Dear colleague,

Whether a small palladium island ignites in your aerated cobalt bath is decided by two currents: dimethylamine-borane supplies electrons in proportion to the island's area, while oxygen, arriving by diffusion, removes them in proportion to its radius. Cobalt can deposit in a steady state if and only if

$$r>\frac{4FD\,c_{\mathrm O}}{i_R(E_M)} .$$

Here $r$ is the radius of a hemispherical island, $D$ and $c_{\mathrm O}$ are the diffusion coefficient and bulk concentration of dissolved oxygen, $F$ is the Faraday constant, and $i_R(E_M)$ is the current density of reductant oxidation at the equilibrium potential $E_M$ of cobalt in the bath. I derive this below, and then let the island deplete the reductant as well, which makes $i_R$ itself depend on $r$.

## Premises and conventions

All current densities are positive magnitudes per unit area of the hemispherical surface. The electrode potential $E$ is that of the metal relative to the solution, so a supply of electrons makes $E$ more negative.

1. **Geometry.** One hemisphere sits on a flat, inert insulator. The bath above it is still, fills the half-space and contains no other island.
2. **Oxygen.** It moves by diffusion with constant $D$ and reacts at the island alone, by $\mathrm{O_2+2H_2O+4e^-\to 4OH^-}$. Its current density $i_{\mathrm O}(E)$ is continuous and does not increase when $E$ becomes more positive. For $E\le E_M$ its surface concentration is zero.
3. **Reductant.** It moves by diffusion with coefficient $D_R$, has bulk concentration $c_R$, and delivers $n$ electrons per molecule. Its oxidation is of first order in its surface concentration $c_s$, so that $i_R=i_k(E)\,c_s/c_R$. The kinetic current density $i_k(E)$ is positive, continuous and strictly increasing in $E$, and it tends to zero as $E\to-\infty$.
4. **Cobalt.** The deposition current density $i_M(E)$ is zero for $E\ge E_M$, because a bare island carries no cobalt that could dissolve. Below $E_M$ it is positive and grows continuously as $E$ falls. The pH and the cobalt ion concentration at the surface keep their bulk values.
5. **Electrical isolation.** The island has no external connection, the solution potential is uniform, and no further electrode reaction takes place.

"Ignition" means the first deposition of cobalt on bare palladium, so $i_k$ refers to the palladium surface.

## Step 1: the oxygen current

Let $\rho$ be the distance from the centre of the hemisphere. In the steady state the concentration $c(\rho)$ obeys

$$\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0,\qquad c(r)=0,\qquad c(\infty)=c_{\mathrm O}.$$

A radial profile has no gradient normal to the insulating plane, so it satisfies the no-flux condition there. Integrating twice gives $c=A+B/\rho$, and the two boundary values fix the constants:

$$c(\rho)=c_{\mathrm O}\left(1-\frac{r}{\rho}\right).$$

The flux into the surface is $D\,(dc/d\rho)_{\rho=r}=Dc_{\mathrm O}/r$, the same at every point of the hemisphere. With four electrons per molecule,

$$i_{\mathrm O}=\frac{4FDc_{\mathrm O}}{r}\qquad (E\le E_M).$$

Multiplication by the area $2\pi r^2$ gives the total oxygen current $8\pi FDc_{\mathrm O}\,r$. It is linear in $r$, whereas a reductant current of fixed density is quadratic in $r$. This difference creates the minimum size.

## Step 2: the charge balance

Let $\kappa>0$ be the constant capacitance per unit area of the interface. Oxidation puts electrons on the metal, and both reductions take them away. Hence

$$\kappa\frac{dE}{dt}=-f(E),\qquad f(E)=i_R(E)-i_{\mathrm O}(E)-i_M(E),$$

where the diffusion profiles are taken to be relaxed. A steady state, with its mixed potential $E^*$, requires $f(E^*)=0$.

I need to know how $f$ varies with $E$. The steady diffusion problem for the reductant has the same form as that for oxygen, except that the surface concentration is $c_s$ instead of zero. Its flux is therefore $D_R(c_R-c_s)/r$, and

$$i_k\frac{c_s}{c_R}=i_L\left(1-\frac{c_s}{c_R}\right),\qquad i_L=\frac{nFD_Rc_R}{r}.$$

Solving for $c_s/c_R=i_L/(i_k+i_L)$ gives

$$i_R(E)=\frac{i_k(E)}{1+i_k(E)/i_L}.$$

The right-hand side increases with $i_k$, since its derivative with respect to $i_k$ is $(1+i_k/i_L)^{-2}>0$. Thus $i_R$ is strictly increasing in $E$. Neither $i_{\mathrm O}$ nor $i_M$ increases with $E$, so $f$ is continuous and strictly increasing. It has at most one zero.

## Step 3: the sign at the equilibrium potential

At $E_M$ the deposition current vanishes, which leaves

$$f(E_M)=i_R(E_M)-\frac{4FDc_{\mathrm O}}{r}.$$

There are two cases.

- **$f(E_M)>0$.** As $E\to-\infty$, $i_R\to0$ while $i_{\mathrm O}$ stays at its positive limiting value, so $f$ becomes negative. By the intermediate value theorem a zero $E^*<E_M$ exists, and there $i_M(E^*)>0$: cobalt deposits. Because $f$ is negative below $E^*$ and positive above it, the charging equation drives $E$ towards $E^*$ from either side.
- **$f(E_M)\le0$.** Since $f$ is strictly increasing, $f(E)<0$ for every $E<E_M$. No steady state with deposition exists.

The condition $f(E_M)>0$ is the inequality at the head of this letter. It is both necessary and sufficient under the premises.

## Step 4: the radius in explicit form

From here on $i_k$ without an argument means $i_k(E_M)$. Define

$$r_0=\frac{4FDc_{\mathrm O}}{i_k},\qquad \lambda=\frac{4Dc_{\mathrm O}}{nD_Rc_R}.$$

The length $r_0$ is the threshold for a reductant that keeps its bulk concentration at the surface. The number $\lambda$ is the ratio of the diffusion-limited oxygen current to the diffusion-limited reductant current; both are proportional to $1/r$ as densities, so $r$ cancels. Substituting the definitions gives $i_k/i_L=\lambda r/r_0$, and the ignition condition reads

$$\frac{i_k}{1+\lambda r/r_0}>i_k\frac{r_0}{r}.$$

Both denominators are positive. Multiplying through by them and dividing by $i_k$ gives $r>r_0+\lambda r$, or

$$(1-\lambda)\,r>r_0 .$$

For $\lambda<1$ this means

$$\boxed{\,r>r_c=\frac{r_0}{1-\lambda}=\frac{4FDc_{\mathrm O}}{i_k}\left(1-\frac{4Dc_{\mathrm O}}{nD_Rc_R}\right)^{-1}}$$

For $\lambda\ge1$ the left-hand side is not positive, and no radius satisfies the condition: oxygen can then absorb the whole diffusion-limited supply of electrons at any size. In the limit $\lambda\to0$ the threshold becomes $r_0$.

The same inequality tells you how far to deaerate the bath for an island of given radius. Written out, $r>r_0+\lambda r$ is linear in $c_{\mathrm O}$, and solving it gives

$$c_{\mathrm O}<c_{\max}=\frac{r}{4D\left(\dfrac{F}{i_k}+\dfrac{r}{nD_Rc_R}\right)} .$$

## Step 5: two consequences for an igniting island

**A ceiling on the first plating rate.** At the mixed potential $i_M(E^*)=i_R(E^*)-i_{\mathrm O}$. Since $E^*<E_M$ and $i_R$ increases with $E$,

$$i_M(E^*)<i_R(E_M)-i_{\mathrm O}=i_k\left(\frac{1}{1+\lambda r/r_0}-\frac{r_0}{r}\right).$$

The ceiling falls to zero as $r$ approaches $r_c$ from above. An island just over the threshold therefore starts with a vanishing deposition current.

**A shortest waiting time.** Suppose that the island is immersed at $t=0$ with $E>E_M$, in a bath of uniform composition, and that the surface concentration of oxygen is zero from that moment on. The product $\rho c$ then obeys the one-dimensional diffusion equation, and the solution with these initial and boundary values is

$$c(\rho,t)=c_{\mathrm O}\left[1-\frac{r}{\rho}\,\operatorname{erfc}\!\left(\frac{\rho-r}{2\sqrt{Dt}}\right)\right].$$

Its gradient at the surface gives

$$i_{\mathrm O}(t)=4FDc_{\mathrm O}\left(\frac1r+\frac{1}{\sqrt{\pi Dt}}\right),$$

which tends to the result of Step 1 as $t\to\infty$. When $E$ first reaches $E_M$ from above, $dE/dt\le0$ and $i_M=0$, so the charge balance demands $i_{\mathrm O}(t)\le i_R$. The reductant is consumed at the surface and has no source there, so $c_s\le c_R$ and $i_R\le i_k$. Dividing $i_{\mathrm O}(t)\le i_k$ by $4FDc_{\mathrm O}$ yields

$$\frac1r+\frac1{\sqrt{\pi Dt}}\le\frac1{r_0}
\quad\Longrightarrow\quad
t\ge t_{\min}=\frac{1}{\pi D\,(1/r_0-1/r)^2}\qquad(r>r_0).$$

For $r\le r_0$ the first inequality cannot be met at any finite time, in agreement with the steady-state criterion.

## Numerical illustration: two palladium islands

Take two isolated hemispherical palladium islands, with radii of 2000 nm and 8000 nm, in a cobalt bath that contains 50 mol/m³ of dimethylamine-borane. The remaining parameters are assumed, so the results belong to this model bath:

- oxygen: $D=$ 2 × 10⁻⁹ m²/s and $c_{\mathrm O}=$ 0.25 mol/m³;
- reductant: $D_R=$ 10⁻⁹ m²/s and $n=$ 3;
- kinetic current density on palladium at the cobalt equilibrium potential: $i_k=$ 50 A/m².

The definitions in Step 4 give $r_0=$ 3860 nm and $\lambda=$ 0.0133. The threshold radius is therefore

$$r_c=\frac{r_0}{1-\lambda},\quad\text{that is,}$$

**$r_c=$ 3910 nm.**

The two islands lie on opposite sides of it, as their current densities at $E_M$ confirm:

| Radius (nm) | $i_R(E_M)$ (A/m²) | $i_{\mathrm O}$ (A/m²) | Steady cobalt deposition |
|---:|---:|---:|:---|
| 2000 | 49.7 | 96.5 | no |
| 8000 | 48.7 | 24.1 | yes |

On the larger island the first plating current density stays below 24.5 A/m², and deposition cannot begin sooner than 0.00885 s after immersion under the conditions of Step 5. The smaller island ignites if you lower the oxygen concentration below $c_{\max}=$ 0.129 mol/m³ and leave the other parameters unchanged.

Step 3 compares two current densities at $E_M$, plotted here against the island radius for the model bath with $c_{\mathrm O}=$ 0.25 mol/m³, $c_R=$ 50 mol/m³, $i_k=$ 50 A/m² and the diffusion coefficients and $n$ listed above. The oxygen curve falls steeply with $r$ while the reductant curve stays almost level, and they cross at $r_c$. Only to the right of the crossing does the reductant supply more electrons than oxygen removes, so that cobalt can deposit.

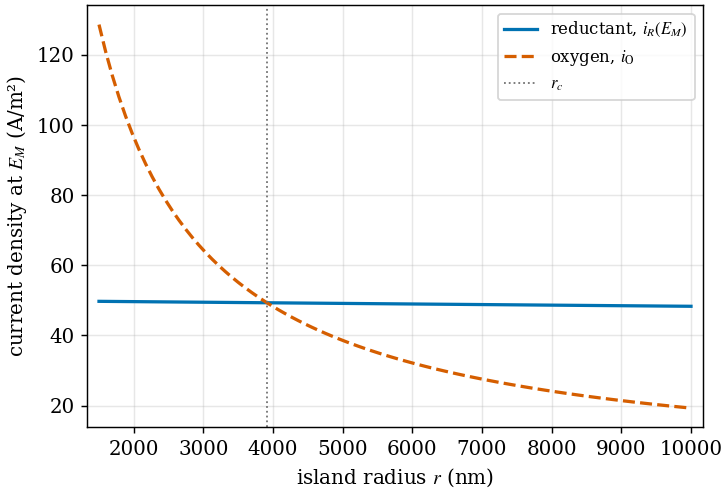

